**Claim:** "If you leave out exchange, the repulsion between two parallel-spin 3d electrons is still estimated better with the true shapes of their clouds than with spherical averages."

The test uses 3d orbitals from a Hartree–Fock calculation of the free chromium atom in its septet $3d^54s$ state, without correlation or relativity. One electron has $m=2$; the horizontal axis gives $m$ for the other. The red squares are the target, $J-K$: direct repulsion minus exchange. The two candidates are the black circles, $J$, which keep the cloud shapes, and the dashed line, $F^0$, which averages them away.

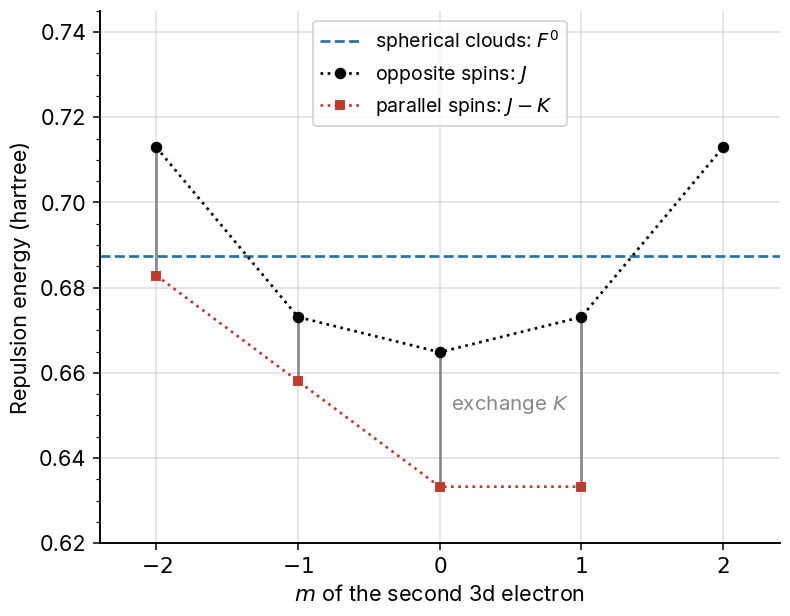

**Where it fails:** Find the one grey bar that the dashed line cuts. It cuts near the foot, so the spherical estimate lies much closer to the red square than the shaped one does.

The electrons at this bar have $m=2$ and $m=-2$, whose charge clouds are identical. Matching multipole moments raise the direct repulsion above the spherical value by about $0.713-0.687=0.026$ hartree. Exchange then lowers it by about $0.713-0.683=0.030$ hartree. $F^0$ omits both corrections, and they nearly cancel. $J$ includes the first without the second.

No symmetry enforces this cancellation. With $F^2$ and $F^4$ the radial integrals for the quadrupole and hexadecapole terms, the remainder is

$$J-K-F^0=\tfrac{4}{49}F^2-\tfrac{69}{441}F^4,$$

which would vanish only at $F^4/F^2=36/69\approx0.52$. Here the ratio is $0.1896/0.3078\approx0.62$, so the square ends up slightly below the line.

**Where it holds:** At the other three bars, the black circle already lies below the dashed line. Shape and exchange now both lower the repulsion, so including shape alone is a step in the right direction. The error of $J$ is the length of the grey bar, and $J$ does best where that bar is shortest. Even there, its error is about three times that of $F^0$ at the bar you found first.

**Which estimate to use**

- **$J$** is the better exchange-free estimate for a parallel pair whenever its circle lies below the dashed line. For opposite spins in a single determinant built from these orbitals, it is the full repulsion.
- **$F^0$** wins for the parallel pair with identical clouds. It is also exact for an opposite-spin partner spread evenly over all five $m$ values, because the black circles average to the dashed line.
- **$J-K$** is needed when the parallel pairs must be ranked. Compare $m=0$ with $m=1$: the circles differ in height, but what do the squares do?